\section*{The trapezoidal barrier and the Simmons formula}

\subsection*{Premises}

\textbf{Student.} The Simmons formula describes a tunnel junction by one barrier height. But a voltage tilts the barrier, and the electrons arrive with a whole range of energies and directions. How can all that reduce to two exponentials?

\textbf{Lecturer.} We find the transmission probability of the tilted barrier, sum it over the incident electrons, and make four simplifications, S1 to S4, keeping track of what each one changes. We use SI units, with $e>0$ the elementary charge and $h=2\pi\hbar$. Italic $eV$ is charge times voltage, and upright $\mathrm{eV}$ is the energy unit. There are four premises.

\begin{enumerate}
\item[P1.] The electrons are independent and have one mass $m$ in both electrodes and in the barrier. Their potential energy varies along the normal $x$ to the junction and is uniform parallel to it.
\item[P2.] The electrodes $x<0$ and $x>d$ are identical free-electron metals at zero temperature, each with its Fermi level $\mu$ above its band bottom. Each sends electrons towards the barrier with its own Fermi distribution. A bias $V>0$ lowers all levels of the right electrode by $eV<\mu$.
\item[P3.] In $0<x<d$ the potential energy is linear, with a step at each wall and no image potential. The barrier top lies $\chi_1>0$ above the left Fermi level at $x=0$, and $\chi_2$ above the right Fermi level at $x=d$. Both heights are independent of bias, and $eV<\chi_2$.
\item[P4.] The barrier is opaque, and the decay length of the wave function varies slowly inside it. Equations \eqref{eq:eta} and \eqref{eq:K} will make these conditions quantitative.
\end{enumerate}

Measured from the left Fermi level, the barrier is the trapezoid
\begin{equation}
\phi(x)=\phi_1+(\phi_2-\phi_1)\frac{x}{d},\qquad \phi_1=\chi_1,\qquad \phi_2=\chi_2-eV,
\end{equation}
and its mean height is
\begin{equation}\label{eq:p}
p=\frac{\phi_1+\phi_2}{2}=p_0-\frac{eV}{2},\qquad p_0=\frac{\chi_1+\chi_2}{2}.
\end{equation}

\textbf{Student.} That is a one-dimensional barrier. The electrons move in three dimensions.

\textbf{Lecturer.} By P1 the wave function separates into a plane wave of wave vector $\mathbf k_\parallel$ along the junction and a factor $\psi(x)$. The energy, counted from the left band bottom, is $E_x+E_\parallel$ with $E_\parallel=\hbar^2k_\parallel^2/2m$, and each part is conserved. Define the depth $\epsilon=\mu-E_x$, which lies between $0$ and $\mu$ for the occupied states on the left. Inside the barrier the Schr\"odinger equation is
\begin{equation}\label{eq:schr}
\psi''=\kappa^2\psi,\qquad \kappa(x)=\frac{\sqrt{2m[\phi(x)+\epsilon]}}{\hbar}=\frac{A}{2d}\sqrt{\phi(x)+\epsilon},
\end{equation}
where
\begin{equation}\label{eq:A}
A=\frac{2d\sqrt{2m}}{\hbar}=\frac{4\pi d\sqrt{2m}}{h}.
\end{equation}
By P3 both $\phi_1$ and $\phi_2$ are positive, so $\kappa$ is real and there is no turning point between the walls.

\subsection*{The transmission probability}

\textbf{Student.} With $\kappa$ depending on $x$, a simple exponential does not solve that equation.

\textbf{Lecturer.} So write $\psi=\exp S$, which turns \eqref{eq:schr} into $S'^2+S''=\kappa^2$. Dropping $S''$ gives $S'=\pm\kappa$. Next put $S'=\pm\kappa+\sigma$ and drop $\sigma^2$ and $\sigma'$. What remains is $2\kappa\sigma+\kappa'=0$, so $\sigma=-\kappa'/2\kappa$. Integration gives the semiclassical (WKB) waves
\begin{equation}\label{eq:wkb}
\psi_\pm=\kappa^{-1/2}\exp\Big(\pm\int^x\kappa\,dx'\Big).
\end{equation}

\textbf{Student.} You dropped two terms without saying how large they are.

\textbf{Lecturer.} Restore them: $\psi_\pm''/\psi_\pm=\kappa^2+\sigma^2+\sigma'=\kappa^2+3\kappa'^2/4\kappa^2-\kappa''/2\kappa$. Since $\kappa^2$ is linear in $x$, we have $\kappa\kappa''=-\kappa'^2$, and therefore
\begin{equation}\label{eq:eta}
\psi_\pm''=\kappa^2\Big(1+\frac54\eta^2\Big)\psi_\pm,\qquad
\eta=\frac{|\kappa'|}{\kappa^2}=\frac{|\phi_1-\phi_2|}{A\,[\phi(x)+\epsilon]^{3/2}}.
\end{equation}
Slow variation in P4 means $\eta\ll1$. The largest value, $\eta_{\max}$, occurs at $\epsilon=0$ and at the lower wall, so one number checks the condition for all the electrons. Opacity means
\begin{equation}\label{eq:K}
\exp(-2K)\ll1,\qquad K(\epsilon)=\int_0^d\kappa\,dx.
\end{equation}

\textbf{Student.} But the potential jumps at the walls. Nothing varies slowly there.

\textbf{Lecturer.} At the walls we impose continuity of $\psi$ and $\psi'$. The wave numbers in the electrodes are $k_1=\sqrt{2m(\mu-\epsilon)}/\hbar$ and $k_2=\sqrt{2m(\mu-\epsilon+eV)}/\hbar$. With $w(x)=\int_x^d\kappa\,dx'$, take
\begin{equation}
\psi=\begin{cases}
\exp(ik_1x)+r\exp(-ik_1x), & x<0,\\
\sqrt{\kappa_2/\kappa}\,[a\exp(w)+b\exp(-w)], & 0<x<d,\\
t\exp[ik_2(x-d)], & x>d,
\end{cases}
\end{equation}
where $\kappa_1=\kappa(0)$ and $\kappa_2=\kappa(d)$. In $\psi'$ we omit the derivative of $\kappa^{-1/2}$, a term of relative size $\eta/2$. At $x=d$ the conditions are $a+b=t$ and $-\kappa_2(a-b)=ik_2t$, so
\begin{equation}
a=\frac t2\Big(1-\frac{ik_2}{\kappa_2}\Big),\qquad b=\frac t2\Big(1+\frac{ik_2}{\kappa_2}\Big).
\end{equation}
These have equal moduli. At $x=0$, where $w=K$, the $b$ term is therefore smaller than the $a$ term by $\exp(-2K)$, and P4 lets us drop it. Then $\psi'(0)=-\kappa_1\psi(0)$. Eliminating $r$ between $1+r=\psi(0)$ and $ik_1(1-r)=\psi'(0)$ gives
\begin{equation}
2=\Big(1+\frac{i\kappa_1}{k_1}\Big)\sqrt{\frac{\kappa_2}{\kappa_1}}\;a\exp K.
\end{equation}
The transmission probability is the ratio of transmitted to incident flux, $D=(k_2/k_1)|t|^2$. Taking the squared modulus and inserting $a$, we obtain
\begin{equation}\label{eq:D}
D(\epsilon)=g(\epsilon)\exp[-2K(\epsilon)],\qquad
g=\frac{16\,k_1\kappa_1k_2\kappa_2}{(k_1^2+\kappa_1^2)(k_2^2+\kappa_2^2)}.
\end{equation}

\textbf{Student.} Then $D$ is not just $\exp(-2K)$.

\textbf{Lecturer.} It is not. But $2k\kappa\le k^2+\kappa^2$ gives $g\le4$, and $g$ does not contain $d$, whereas $K$ is proportional to $d$ at fixed heights. \emph{Simplification S1} is to set $g=1$. It preserves the thickness dependence of $D$ at each energy and changes its value by the factor $g$, whose effect on the current we shall compute in the example.

\subsection*{The trapezoidal exponent}

\textbf{Lecturer.} Take $\epsilon=0$ first. In \eqref{eq:K} change the variable from $x$ to $\phi$, using $dx=d\,(\phi_2-\phi_1)^{-1}d\phi$:
\begin{equation}\label{eq:trap}
2K(0)=\frac{A}{\phi_1-\phi_2}\int_{\phi_2}^{\phi_1}\sqrt\phi\;d\phi
=\boxed{\frac{4\sqrt{2m}\,d}{3\hbar}\,\frac{\phi_1^{3/2}-\phi_2^{3/2}}{\phi_1-\phi_2}}.
\end{equation}
For any other depth, replace $\phi_1$ and $\phi_2$ by $\phi_1+\epsilon$ and $\phi_2+\epsilon$.

\textbf{Student.} For a flat barrier that is zero divided by zero.

\textbf{Lecturer.} Numerator and denominator share the factor $\sqrt{\phi_1}-\sqrt{\phi_2}$. Cancelling it leaves
\begin{equation}
2K(0)=\frac{2A}{3}\,\frac{\phi_1+\sqrt{\phi_1\phi_2}+\phi_2}{\sqrt{\phi_1}+\sqrt{\phi_2}},
\end{equation}
which is symmetric in the two heights and equals $A\sqrt{\phi_1}$ when they coincide.

\textbf{Student.} It still has two heights in it. The mean of a square root is not the square root of the mean, so you cannot simply insert $p$.

\textbf{Lecturer.} We can calculate the difference. With $y=1-2x/d$ and $\delta=(\phi_1-\phi_2)/[2(p+\epsilon)]$, the local height is $\phi+\epsilon=(p+\epsilon)(1+\delta y)$. Both wall heights are positive, so $|\delta|<1$ and the binomial series of $\sqrt{1+\delta y}$ may be integrated term by term. The odd powers drop out, and $2K=A\sqrt{p+\epsilon}\;\beta(\delta)$ with
\begin{equation}
\begin{aligned}
\beta(\delta)&=\frac12\int_{-1}^{1}\sqrt{1+\delta y}\;dy=\frac{(1+\delta)^{3/2}-(1-\delta)^{3/2}}{3\delta}\\
&=1-\frac{\delta^2}{24}-\frac{\delta^4}{128}-\cdots.
\end{aligned}
\end{equation}
Every even binomial coefficient of the square root after the first is negative. Hence $\beta$ falls steadily from $1$ at $\delta=0$ towards $2\sqrt2/3=0.943$ as $|\delta|\to1$.

\textbf{Student.} A few per cent of a large exponent can still be a large factor in the current.

\textbf{Lecturer.} Then we bound the absolute error of the exponent,
\begin{equation}\label{eq:Gamma}
\Gamma(\epsilon)=A\sqrt{p+\epsilon}-2K(\epsilon)=\frac{A(\phi_1-\phi_2)^2}{96\,(p+\epsilon)^{3/2}}+\cdots.
\end{equation}
Each term of this series is non-negative and carries a negative power of $p+\epsilon$, so $0\le\Gamma(\epsilon)\le\Gamma(0)$. \emph{Simplification S2} replaces $2K$ by $A\sqrt{p+\epsilon}$. It lowers the transmission at every depth by a factor between $1$ and $\exp\Gamma(0)$, and it leaves the transmission nearly unchanged when $\Gamma(0)\ll1$.

\subsection*{Counting the electrons}

\textbf{Student.} Why not multiply $D(0)$ by the number of electrons that hit the barrier?

\textbf{Lecturer.} Because $D$ depends on $E_x$, and even an electron at the Fermi level has $E_x<\mu$ if it arrives obliquely. We must sum over states. Per unit volume there are $2\,d^3k/(2\pi)^3$ of them in $d^3k$, spin included. In either electrode the normal velocity times $dk_x/2\pi$ is $dE_x/h$. For a real potential, time-reversal symmetry makes $D$ the same from both sides at given $E_x$. The two opposing flows therefore have the same weight, apart from their occupations $f_L$ and $f_R$.

Let $J$ be $e$ times the net number of electrons crossing from left to right per unit area and time; the conventional current runs the other way. Using $d^2k_\parallel=2\pi m\,dE_\parallel/\hbar^2$, we have
\begin{equation}
\begin{aligned}
J&=2e\int\frac{d^2k_\parallel}{(2\pi)^2}\int\frac{dE_x}{h}\,D\,(f_L-f_R)\\
&=C\int dE_x\,D\int_0^\infty dE_\parallel\,(f_L-f_R),\qquad C=\frac{4\pi me}{h^3}.
\end{aligned}
\end{equation}
At depth $\epsilon$, P2 fills the left states for $E_\parallel<\epsilon$ and the right states for $E_\parallel<\epsilon-eV$. The inner integral is thus
\begin{equation}\label{eq:supply}
\epsilon-\max(\epsilon-eV,0)=\min(\epsilon,eV).
\end{equation}
States on the right with $E_x<0$ have no propagating partner on the left and carry no current. Hence
\begin{equation}\label{eq:J}
J=C\int_0^\mu\min(\epsilon,eV)\,D(\epsilon)\,d\epsilon.
\end{equation}
Call this integral $J_g$ when $D$ is taken from \eqref{eq:D}, and $J_K$ when S1 has been applied, so that $D=\exp(-2K)$.

\subsection*{The Simmons formula}

\textbf{Lecturer.} Now apply S2 and also \emph{simplification S3}, which extends the upper limit from $\mu$ to infinity. Call the result $J_\infty$. Insert the left side of \eqref{eq:supply}, and in its second term shift the variable from $\epsilon$ to $\epsilon-eV$. The two terms then become the same function at two arguments:
\begin{equation}\label{eq:Jinf}
J_\infty=C\,[G(p)-G(p+eV)],\qquad G(u)=\int_0^\infty\epsilon\exp(-A\sqrt{u+\epsilon})\,d\epsilon.
\end{equation}
Substitute $s=A\sqrt{u+\epsilon}$ and write $z=A\sqrt u$, so that $\epsilon=(s^2-z^2)/A^2$ and $d\epsilon=2s\,ds/A^2$. Integration by parts gives
\begin{equation}\label{eq:parts}
\begin{aligned}
\int_z^\infty s\exp(-s)\,ds&=(z+1)\exp(-z),\\
\int_z^\infty s^3\exp(-s)\,ds&=(z^3+3z^2+6z+6)\exp(-z).
\end{aligned}
\end{equation}
The terms in $z^3$ cancel in $G$, and we are left with
\begin{equation}\label{eq:G}
G(u)=\frac{2}{A^4}\int_z^\infty(s^3-z^2s)\exp(-s)\,ds=\frac{4}{A^4}(z^2+3z+3)\exp(-z).
\end{equation}

\textbf{Student.} With S3 you have counted electrons below the band bottom, where there are none.

\textbf{Lecturer.} We can subtract them again. For $\epsilon>\mu$ the weight in \eqref{eq:J} is $eV$, and the same substitution with the first line of \eqref{eq:parts} gives the spurious part,
\begin{equation}\label{eq:tail}
J_{\rm tail}=\frac{2C\,eV}{A^2}(z_\mu+1)\exp(-z_\mu),\qquad z_\mu=A\sqrt{p+\mu}.
\end{equation}
The weight is non-negative, so the bound on $\Gamma$ carries over to the integral:
\begin{equation}\label{eq:boundK}
1\le\frac{J_K}{J_\infty-J_{\rm tail}}\le\exp\Gamma(0).
\end{equation}

Finally, \emph{simplification S4} keeps the highest power of $z$ in \eqref{eq:G}, replacing $G$ by $G_S(u)=(4u/A^2)\exp(-A\sqrt u)$. By \eqref{eq:A} the constant in front becomes
\begin{equation}
\frac{4C}{A^2}=\frac{16\pi me}{h^3}\,\frac{h^2}{32\pi^2md^2}=\frac{e}{2\pi hd^2}.
\end{equation}
The mass cancels from it, and \eqref{eq:Jinf} turns into the Simmons formula,
\begin{equation}\label{eq:simmons}
\boxed{J_S=\frac{e}{2\pi hd^2}\Big[p\exp(-A\sqrt p)-(p+eV)\exp(-A\sqrt{p+eV})\Big]}.
\end{equation}
The first term is the flow from the left electrode, whose Fermi level lies $p$ below the mean barrier top. The second is the return flow from the right electrode, whose Fermi level lies $p+eV$ below it.

\textbf{Student.} At small bias those two terms nearly cancel. A small error in each could ruin their difference.

\textbf{Lecturer.} Then compare the differences themselves. The currents $J_\infty$ and $J_S$ are $C$ times the integrals of $-G'$ and $-G_S'$ from $p$ to $p+eV$. With $dz/du=A^2/2z$,
\begin{equation}\label{eq:deriv}
-G'(u)=\frac{2}{A^2}(z+1)\exp(-z),\qquad -G_S'(u)=\frac{2}{A^2}(z-2)\exp(-z).
\end{equation}
Put $z_L=A\sqrt p$ and $z_R=A\sqrt{p+eV}$, and require $z_L>2$. Both integrands are then positive, and their ratio $(z+1)/(z-2)$ decreases with $z$. The ratio of the integrals lies between its end values:
\begin{equation}\label{eq:boundS}
\frac{z_R+1}{z_R-2}\le\frac{J_\infty}{J_S}\le\frac{z_L+1}{z_L-2}.
\end{equation}
So $J_\infty$ exceeds $J_S$ by a fraction of at most $3/(z_L-2)$, however small the bias. Altogether, \eqref{eq:simmons} rests on P1 to P4 and on setting $g=1$, and it approximates $J_K$ when $\Gamma(0)\ll1$, $J_{\rm tail}\ll J_\infty$ and $z_L\gg1$.

\textbf{Student.} The voltage seems to be missing from the first term. Does the forward flow not grow with bias?

\textbf{Lecturer.} It does, because $p$ depends on $V$ through \eqref{eq:p}. The two arguments in \eqref{eq:simmons} are $p_0-eV/2$ and $p_0+eV/2$, which makes $J_S$ an odd function of $V$. Expanding about $p_0$ with \eqref{eq:deriv} gives Ohm's law,
\begin{equation}\label{eq:ohm}
J_S=\frac{e^2}{4\pi hd^2}(z_0-2)\exp(-z_0)\,V+O(V^3),\qquad z_0=A\sqrt{p_0}.
\end{equation}

\textbf{Student.} An odd function, even for $\chi_1\ne\chi_2$? A lopsided barrier should distinguish the two polarities.

\textbf{Lecturer.} In $J_K$ it does. Take $eV$ below both heights. Reversing the bias amounts to interchanging $\chi_1$ and $\chi_2$, which leaves $p$ unchanged but turns the tilt $\phi_1-\phi_2$ from $\chi_1-\chi_2+eV$ into $\chi_2-\chi_1+eV$. By \eqref{eq:Gamma}, the polarity with the larger magnitude of tilt has the larger $\Gamma$ at every depth, and hence the larger $J_K$. Simplification S2 discards $\Gamma$, and this asymmetry goes with it.

\subsection*{A numerical illustration}

\textbf{Student.} What do the four simplifications cost in an actual calculation?

\textbf{Lecturer.} Take an Al/Al$_2$O$_3$/Al junction with an oxide thickness $d=1.5$~nm at a bias $V=1$~V. We represent it by a model with assumed parameters: heights $\chi_1=2$~eV and $\chi_2=2$~eV, a Fermi energy $\mu=10$~eV, and the free-electron mass for $m$. The results belong to this model. Equation \eqref{eq:A} gives
\begin{equation}
A=1.025\;\frac{d}{\text{\AA}}\;\mathrm{eV}^{-1/2}=15.37\;\mathrm{eV}^{-1/2}.
\end{equation}
The bias lowers the right wall to $\phi_2=1$~eV, so $p=1.50$~eV. The trapezoidal exponent \eqref{eq:trap} is $2K(0)=18.73$, against the mean-height value $z_L=18.82$; their difference is $\Gamma(0)=0.089$. The two quantities that P4 requires to be small are $\eta_{\max}=0.065$ and $\exp[-2K(0)]=7.31 \times 10^{-9}$.

The wall factor is $g(0)=1.65$, so \eqref{eq:D} gives $D(0)=1.20 \times 10^{-8}$. For a linear potential, \eqref{eq:schr} is also solved by Airy functions. Matching these at both walls in place of \eqref{eq:wkb} gives $D(0)=1.22 \times 10^{-8}$.

In \eqref{eq:simmons} the second exponent is $z_R=24.30$, and the return flow is $0.70$ per cent of the forward flow. The Simmons current density is
\begin{equation}
J_S=2.73\;\mathrm{A/cm^2}.
\end{equation}
We now undo the simplifications in turn, using \eqref{eq:Jinf} with \eqref{eq:G} for $J_\infty$, and numerical integration of \eqref{eq:J} for $J_K$ and $J_g$.

\begin{center}
\begin{tabular}{llcc}
\hline
 & Simplifications & Current density in $\mathrm{A/cm^2}$ & Ratio to $J_S$\\
\hline
$J_S$ & S1 to S4 & $2.73$ & $1$\\
$J_\infty$ & S1 to S3 & $3.19$ & $1.17$\\
$J_K$ & S1 & $3.40$ & $1.25$\\
$J_g$ & none & $6.83$ & $2.51$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Do those ratios respect your bounds?

\textbf{Lecturer.} They do. For S4, the ratio $J_\infty/J_S=1.168$ lies between the limits $1.135$ and $1.178$ of \eqref{eq:boundS}. For S3, equation \eqref{eq:tail} gives $J_{\rm tail}/J_\infty=5.3 \times 10^{-14}$. For S2, the ratio in \eqref{eq:boundK} is $1.068$, below its limit $\exp\Gamma(0)=1.093$. Undoing S1 multiplies the current by $J_g/J_K=2.01$. In this model junction, then, replacing the trapezoid by its mean height changes the current less than truncating $G$ does, and omitting the wall factor changes it most.

The ratio of each current density to $J_S$ is plotted against the bias for the same junction, with $d=1.5$~nm, $\chi_1=\chi_2=2$~eV and $\mu=10$~eV held fixed. The cost of S4, $J_\infty/J_S$, hardly changes with $V$, while $J_K$ merges with $J_\infty$ at small bias, where this barrier is almost flat, and rises above it as the tilt grows. The gap between $J_g$ and $J_K$, which is due to the wall factor, is the largest correction over the whole range.

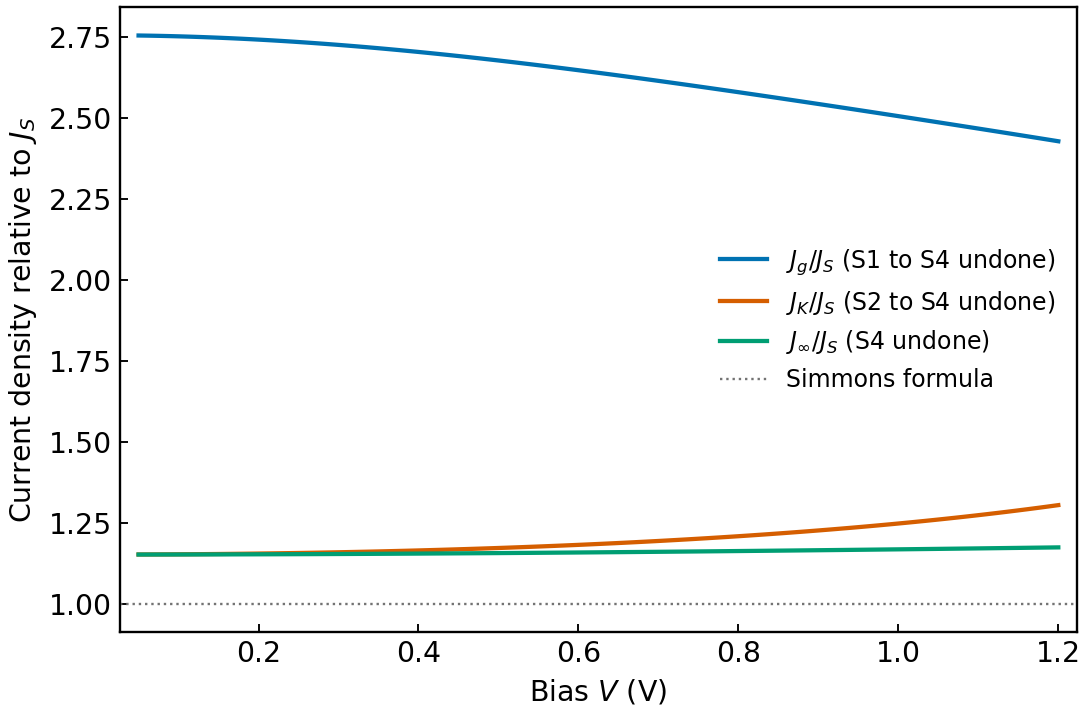

